Convergence rate of the super-CI (Brillouin) iteration

1. Premises and notation

The Hartree–Fock method describes N electrons by one Slater determinant and adjusts its orbitals until the energy is stationary. The super-CI iteration makes this adjustment by repeating a configuration interaction (CI) calculation, that is, a diagonalisation of the Hamiltonian in a set of determinants. We derive the matrix that carries the orbital error from one cycle to the next, and from it the rate and the condition of convergence.

We use atomic units, with energies in hartree and lengths in bohr. A star denotes complex conjugation, ᵀ the transpose and † the adjoint. There are four premises.

P1. The electrons occupy a finite orthonormal basis of real spin orbitals. The Hamiltonian H consists of a real symmetric one-electron part h and the Coulomb repulsion between electrons.

P2. The target of the iteration is a determinant Φ of real spin orbitals whose energy E₀ is stationary. We take as the basis its occupied orbitals, labelled i and j, and the remaining empty (virtual) orbitals, labelled a and b.

P3. The matrix A defined in equation (1) is positive definite.

P4. The iteration starts close to Φ, and each cycle is applied in full, without damping or extrapolation.

Let τ_μ be the operator that moves an electron from i to a, with μ standing for the pair (a, i). These operators commute with one another, because none of them fills an orbital that another empties. The singly excited determinants Φ_μ = τ_μΦ, or singles, are orthonormal and orthogonal to Φ. Two matrices are built from them:

A_μν = ⟨Φ_μ|H − E₀|Φ_ν⟩,   B_μν = ⟨τ_μτ_νΦ|H|Φ⟩.   (1)

A is the Hamiltonian among the singles, measured from E₀. B couples Φ to the doubly excited determinants, or doubles. Both are real and symmetric, by P1, P2 and the commutation of the τ_μ.

For general orbital labels p, q, r, t, let (pq|rt) be the Coulomb integral between the product φ_p*φ_q of electron 1 and the product φ_r*φ_t of electron 2, spin sums included. The Fock matrix is

F_pq = h_pq + Σ_j [(pq|jj) − (pj|jq)].

The Slater–Condon rules for determinants of orthonormal orbitals give ⟨Φ_μ|H|Φ⟩ = F_ai and

A_ai,bj = F_ab δ_ij − F_ji δ_ab + (ai|jb) − (ab|ji),
B_ai,bj = (ai|bj) − (aj|bi).   (2)

One cycle of the iteration starts from a current determinant Φ′, called the reference, and has three steps. Primes mark quantities built from its orbitals.

(a) Diagonalise H in the space of Φ′ and its singles Φ′_μ.

(b) Scale the lowest eigenvector to the form Φ′ + Σ_μ y_μ Φ′_μ.

(c) Absorb the coefficients into the orbitals: replace each occupied φ′_i by φ′_i + Σ_a y_ai φ′_a, and orthonormalise.

2. Coordinates for the error

Expand the occupied orbitals of a determinant near Φ in the basis of P2. The block of coefficients on the occupied basis orbitals is invertible, since its determinant is the overlap with Φ. Mixing the occupied orbitals with the inverse of this block changes the many-electron state by a constant factor and brings the orbitals to the form

φ_i + Σ_a x_ai φ_a.   (3)

The amplitudes x_ai form a vector x that labels the determinant uniquely and vanishes at Φ. This vector is the error. We allow it to be complex and write x = u + iv with real u and v. The symbol O(x²) means a remainder bounded by a constant times |x|², and likewise for other powers.

Define T = Σ_μ x_μ τ_μ. Multiplying out the determinant of the orbitals (3) gives Φ, then all single replacements, then all double replacements, and so on:

Ψ(x) = Φ + TΦ + ½T²Φ + O(x³).   (4)

The factor ½ appears because T² counts each pair of replacements twice.

The cycle also needs the virtual orbitals of the current determinant. The functions φ_a − Σ_i x_ai* φ_i serve, since the overlap of each with an orbital (3) is x_ai − x_ai = 0. Within each of the two sets, the overlaps differ from those of an orthonormal set in second order. Symmetric orthonormalisation therefore gives

φ′_i = φ_i + Σ_a x_ai φ_a + O(x²),
φ′_a = φ_a − Σ_i x_ai* φ_i + O(x²).   (5)

A further unitary mixing within the occupied set or within the virtual set changes neither the CI space nor the determinant produced by step (c). The choice (5) thus loses no generality.

3. The energy near the solution

Insert (4) into the expectation value of H − E₀ and collect orders with the definitions (1):

⟨Ψ|H − E₀|Ψ⟩ = 2 Re Σ_μ x_μ* ⟨Φ_μ|H|Φ⟩ + x†Ax + Re(xᵀBx) + O(x³).

The A term comes from TΦ on both sides. The B term comes from ½T²Φ on one side and Φ on the other, added to its complex conjugate. The norm is ⟨Ψ|Ψ⟩ = 1 + O(x²).

By P2 the linear term vanishes for every x. This is Brillouin's theorem:

⟨Φ_μ|H|Φ⟩ = F_ai = 0.   (6)

Division by the norm then leaves the quadratic terms unchanged. For real symmetric matrices, x†Ax = uᵀAu + vᵀAv and Re(xᵀBx) = uᵀBu − vᵀBv. Hence

E(x) = E₀ + uᵀ(A + B)u + vᵀ(A − B)v + O(x³).   (7)

So A + B measures the curvature of the energy for real orbital changes, and A − B measures it for imaginary ones.

4. The residual that drives a cycle

Away from the solution, the reference couples to its singles through the vector

g_μ = ⟨Φ′_μ|H|Φ′⟩ = F′_ai.

This is the virtual–occupied block of the current Fock matrix, and it is the residual of condition (6). We need it to first order in x.

According to (5), each occupied orbital gains virtual components, which is the action of T. Each virtual orbital gains occupied components with the opposite sign and conjugated amplitudes, which is the action of −T†. To first order, every determinant is therefore transformed by the operator 1 + T − T†. Using T†Φ = 0 and T†Φ_μ = x_μ*Φ, we find

Φ′ = Φ + Σ_ν x_ν Φ_ν + O(x²),
Φ′_μ = Φ_μ + Σ_ν x_ν τ_ντ_μΦ − x_μ*Φ + O(x²).

Now form the matrix element of H, remembering that coefficients in the bra are conjugated. The term of order zero vanishes by (6). Three terms of first order remain:

g_μ = Σ_ν ⟨Φ_μ|H|Φ_ν⟩ x_ν + Σ_ν ⟨τ_ντ_μΦ|H|Φ⟩ x_ν* − E₀x_μ + O(x²).

The first and third combine into A, and the second is B:

g = Ax + Bx* + O(x²).   (8)

For a real error the residual is (A + B)x to first order.

5. Solving the CI problem

Measure energies from the current energy E(x). In the basis of Φ′ and its singles, the Hamiltonian has a zero in the reference position, the vector g in the rest of the first column, and g† in the rest of the first row. The block of the singles is A′ = A + O(x), because the orbitals depend smoothly on x. By P3 and P4, A′ is positive definite, with its eigenvalues above some fixed positive number m.

Let λ be the lowest eigenvalue of the whole matrix. The reference alone has the expectation value zero, so the variational principle gives λ ≤ 0.

The corresponding eigenvector has a nonzero component on Φ′. If it had none, it would be an eigenvector of A′ with an eigenvalue λ ≤ 0, which contradicts the positivity of A′. The scaling in step (b) is therefore possible, and the eigenvalue equations read

g†y = λ,   g + A′y = λy.

Since λ ≤ 0, the matrix A′ − λ is positive definite and can be inverted. Solving the second equation and inserting the result into the first gives

y = −(A′ − λ)⁻¹g,   λ = −g†(A′ − λ)⁻¹g.   (9)

Equation (9) fixes y uniquely, so the lowest eigenvalue is nondegenerate. The eigenvalue and y then depend smoothly on u and v.

The eigenvalues of A′ − λ exceed m, so (9) implies |λ| ≤ |g|²/m. Because g is of first order in x, λ is of second order. Replacing A′ − λ by A in (9) consequently changes y in second order:

y = −A⁻¹g + O(x²).   (10)

To leading order, the correction is minus the inverse of A applied to the virtual–occupied block of the Fock matrix.

6. The error map

Step (c) builds the new occupied orbitals from y. With (5), and with y of first order in x,

φ′_i + Σ_a y_ai φ′_a = φ_i + Σ_a (x_ai + y_ai) φ_a + O(x²).

The coefficients on the occupied basis orbitals depart from the unit matrix in second order, so restoring the form (3) leaves the linear terms as they are. Orthonormalisation does not change the determinant apart from a factor. The new error is therefore x + y + O(x²).

Insert (10) and (8):

x + y = x − A⁻¹(Ax + Bx*) + O(x²).

The old error cancels against A⁻¹Ax. With n counting the cycles, what remains is

x(n+1) = −A⁻¹B x(n)* + O(x(n)²).   (11)

The real part of the error is multiplied by −A⁻¹B, and the imaginary part by +A⁻¹B. A calculation started with real orbitals stays real, and its linearised error map is

x(n+1) = −A⁻¹B x(n).   (12)

The surviving term has a direct origin. By (8), cancelling a real error requires dividing the residual by A + B. The cycle divides by A, because B is a coupling to doubles and the CI space contains no doubles.

7. Rate and condition of convergence

By P3, A has a positive definite square root. The matrix A^(−1/2) B A^(−1/2) is real and symmetric, so the spectral theorem gives it real eigenvalues β_k and a complete orthonormal set of real eigenvectors. Multiplying these vectors by A^(−1/2) gives modes w_k with

Bw_k = β_k Aw_k,   w_kᵀAw_l = δ_kl.   (13)

Expand the error as x = Σ_k ξ_k w_k, and measure its size by

‖x‖² = x†Ax = Σ_k |ξ_k|².

The linear part of (11) then separates into independent modes:

ξ_k(n+1) = −β_k ξ_k(n)*.   (14)

Define the convergence factor ρ as the largest of the |β_k|. It is the spectral radius of A⁻¹B.

We say that the iteration converges linearly to Φ if there are constants C₀ and q < 1 such that

‖x(n)‖ ≤ C₀ qⁿ ‖x(0)‖   (15)

for all n and all sufficiently small starting errors. We now show that this is equivalent to ρ < 1, with the nonlinear remainder included.

Suppose first that ρ < 1. Equations (11) and (14) give, near Φ and for some positive constant C,

‖x(n+1)‖ ≤ ρ‖x(n)‖ + C‖x(n)‖².

Choose any q between ρ and 1, and start within this neighbourhood with ‖x(0)‖ ≤ (q − ρ)/C. The first cycle shrinks the error by at least the factor q. The new error satisfies the same starting condition, so the argument repeats, and (15) follows with C₀ = 1.

Suppose conversely that (15) holds. Start along a real mode with |β_k| = ρ, keep n fixed, and let the starting amplitude tend to zero. The remainders drop out of the ratio ‖x(n)‖/‖x(0)‖, which tends to ρⁿ. Thus ρⁿ ≤ C₀qⁿ for every n. Taking the nth root and letting n grow gives ρ ≤ q < 1.

The second argument also shows that no factor q below ρ is possible. Unless B vanishes, ρ is positive, and the convergence is linear and no faster. Since the argument used a real starting error, it applies equally to a calculation confined to real orbitals.

It remains to express ρ < 1 through A and B. For a real vector x, equation (13) gives

xᵀ(A + B)x = Σ_k (1 + β_k) ξ_k²,
xᵀ(A − B)x = Σ_k (1 − β_k) ξ_k².   (16)

The first form is positive definite precisely when every β_k exceeds −1. The second is positive definite precisely when every β_k is below +1. Together these conditions say that ρ < 1.

Result. Under P1 to P4, the super-CI iteration converges linearly to Φ if and only if A + B and A − B are both positive definite. Its convergence factor ρ is the largest |β| among the roots of det(B − βA) = 0.

By (7), this is the condition that the energy curve upward along every real and every imaginary orbital change. For a real error along one mode, the correction is −(1 + β_k) times the error, and four cases follow.

• For −1 < β_k < 0 the correction falls short. The error keeps its sign and shrinks.

• For 0 < β_k < 1 the correction overshoots. The error alternates in sign and shrinks.

• For β_k < −1 the energy curves downward along the mode. The error keeps its sign and grows.

• For β_k > 1 the energy curves upward along the real mode, but the correction is more than twice the error. The error alternates in sign and grows.

The last case shows how A − B controls a calculation in which no complex number appears.

For 0 < ρ < 1, reducing the amplitude of the slowest mode tenfold takes ln 10 / ln(1/ρ) cycles. The energy error (7) is quadratic in the amplitudes, so the contribution of that mode falls by ρ² per cycle.

8. Numerical illustration: the 2s–2p mode of a beryllium-like atom

Consider a model atom with the configuration 1s²2s², that of Be and of the B⁺ ion in a boron doping plasma. The 1s pair is frozen and enters through a spherically symmetric one-electron operator h. The two valence electrons have two spatial orbitals available, 2s and 2p_z, labelled s and p from here on.

We assume that both orbitals have the same radial function, proportional to r exp(−ζr), with an assumed exponent ζ = 1.0 bohr⁻¹. We also assume a one-electron splitting Δ = h_pp − h_ss = 0.12 hartree. The numbers below belong to this model.

The orbitals s and p have opposite parity, so h_sp and all Coulomb integrals with an odd number of p labels vanish. Hence F_ps = 0, and the determinant Φ with both electrons in s is stationary. The remaining integrals are J_ss = (ss|ss), J_sp = (ss|pp), J_pp = (pp|pp) and K = (sp|sp).

We require both spins to share one spatial orbital. The single excitation operator is then the singlet combination τ = (τ↑ + τ↓)/√2. It creates a normalised single, and a cycle keeps the two spin amplitudes equal, so the derivation applies with A and B as numbers.

In (2), the element of A for equal spins is F_pp − F_ss + K − J_sp, and that for opposite spins is K. The corresponding elements of B are 0 and K. The singlet combination takes the sum of the two elements. With F_ss = h_ss + J_ss and F_pp = h_pp + 2·J_sp − K, this gives

A = Δ + J_sp − J_ss + K,   B = K.   (17)

To evaluate the integrals, use the multipole expansion of 1/r₁₂ and the normalised radial density Q(r) = (4/3)ζ⁵r⁴ exp(−2ζr). Let r be the larger of the two electron radii and tr the smaller. The radial integral of multipole order L is

R_L = 2 ∫₀^∞ dr ∫₀¹ dt Q(r) Q(tr) t^L = 280 ζ ∫₀¹ t^(4+L) (1 + t)⁻⁹ dt.

The factor 2 counts the two orderings of the radii. The second form follows from ∫₀^∞ r⁸ exp(−γr) dr = 8!/γ⁹ with γ = 2ζ(1 + t).

Each R_L is weighted by one angular factor per electron, the integral of the Legendre polynomial P_L over the angular part of the orbital product. The nonzero factors are 1 for s² and p² at L = 0, 1/√3 for sp at L = 1, and 2/5 for p² at L = 2. Therefore

J_ss = J_sp = R₀,   K = R₁/3,   J_pp = R₀ + 4R₂/25.

Equation (17) reduces to A = Δ + K, so that

A + B = Δ + 2·K,   A − B = Δ,   β = K/(Δ + K).   (18)

Premise P3 requires Δ > −K. Within that range the iteration converges linearly if and only if Δ > 0. For −K < Δ < 0 the energy has a minimum along the real mode, yet β exceeds 1 and a small error grows.

The assumed parameters give R₀ = 0.363, R₁ = 0.241 and R₂ = 0.176 hartree. From these,

A = 0.2003 hartree,   B = K = 0.08030 hartree,
A + B = 0.2806 hartree,   A − B = 0.1200 hartree.

Both combinations are positive. Equation (12) predicts an alternating error, multiplied by −β = −0.4009 in each cycle.

To check this prediction, we carry out the cycle without linearising. Write the occupied orbital as s cos θ + p sin θ and the virtual orbital as −s sin θ + p cos θ. Abbreviate c = cos θ and σ = sin θ. The singlet amplitude of the error is x = √2 tan θ.

Use the three two-electron spatial functions ss, (sp + ps)/√2 and pp as a basis. In it, H − E₀ has the diagonal elements 0, A and

D = 2Δ + J_pp − J_ss = 0.2681 hartree.

The element between ss and pp is K, and the other off-diagonal elements vanish by parity. Multiplying out the orbitals gives the components of the reference and of its single:

Φ′ = (c², √2 σc, σ²),   τ′Φ′ = (−√2 σc, c² − σ², √2 σc).

The matrix elements between these vectors give the energy, the residual and the element A′ of the single, measured from the current energy:

E − E₀ = 2(A + K)σ²c² + Dσ⁴,
g = √2 σc [(A + K)(c² − σ²) + Dσ²],
A′ = A(c² − σ²)² + 2σ²c²(D − A − 3·K) − Dσ⁴.

The CI matrix has two rows, and its lower eigenvalue is λ = ½[A′ − √(A′² + 4g²)]. Equation (9) then gives y = −2g/[A′ + √(A′² + 4g²)]. Each spin receives the amplitude y/√2, so step (c) rotates the orbital through the angle arctan(y/√2):

θ(n+1) = θ(n) − arctan( √2 g / [A′ + √(A′² + 4g²)] ).   (19)

For small θ, g tends to √2(A + K)θ and A′ tends to A. The slope of (19) at the origin is thus 1 − (A + K)/A = −K/A, in agreement with (12).

Starting from θ(0) = 0.2 rad, equation (19) produces the following sequence.

n    θ(n) in rad    θ(n)/θ(n−1)    E − E₀ in hartree
0    0.2000    (start)    0.0217
1    −0.07465    −0.3732    0.00311
2    0.02960    −0.3966    4.91 × 10⁻⁴
3    −0.01185    −0.4002    7.88 × 10⁻⁵
4    0.004748    −0.4008    1.27 × 10⁻⁵
5    −0.001903    −0.4009    2.03 × 10⁻⁶
6    7.630 × 10⁻⁴    −0.4009    3.27 × 10⁻⁷

The angle alternates in sign, and the ratio of successive angles approaches the predicted −B/A = −0.4009. The last two energy errors have the ratio 0.161, matching β² = 0.161. The model therefore needs 2.52 cycles for each tenfold reduction of its orbital error, and 1.26 cycles for each tenfold reduction of its energy error.

Equation (18) ties the rate of convergence to the splitting Δ, and the figure shows β as a function of Δ at fixed K = 0.08030 hartree, together with the factor −θ(1)/θ(0) of the first full cycle (19) from θ(0) = 0.2 rad. As Δ falls from its assumed value of 0.12 hartree, β rises and convergence slows, until β passes 1 at Δ = A − B = 0 and a small error grows instead of shrinking. The full cycle follows the same trend, with a somewhat smaller factor at this finite starting angle.

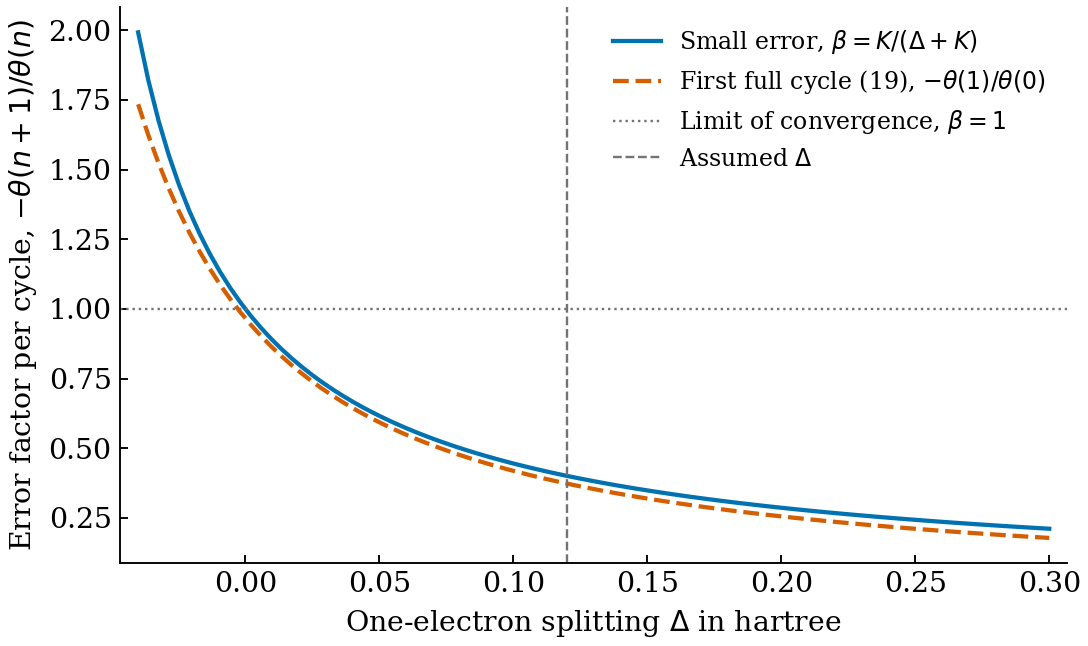

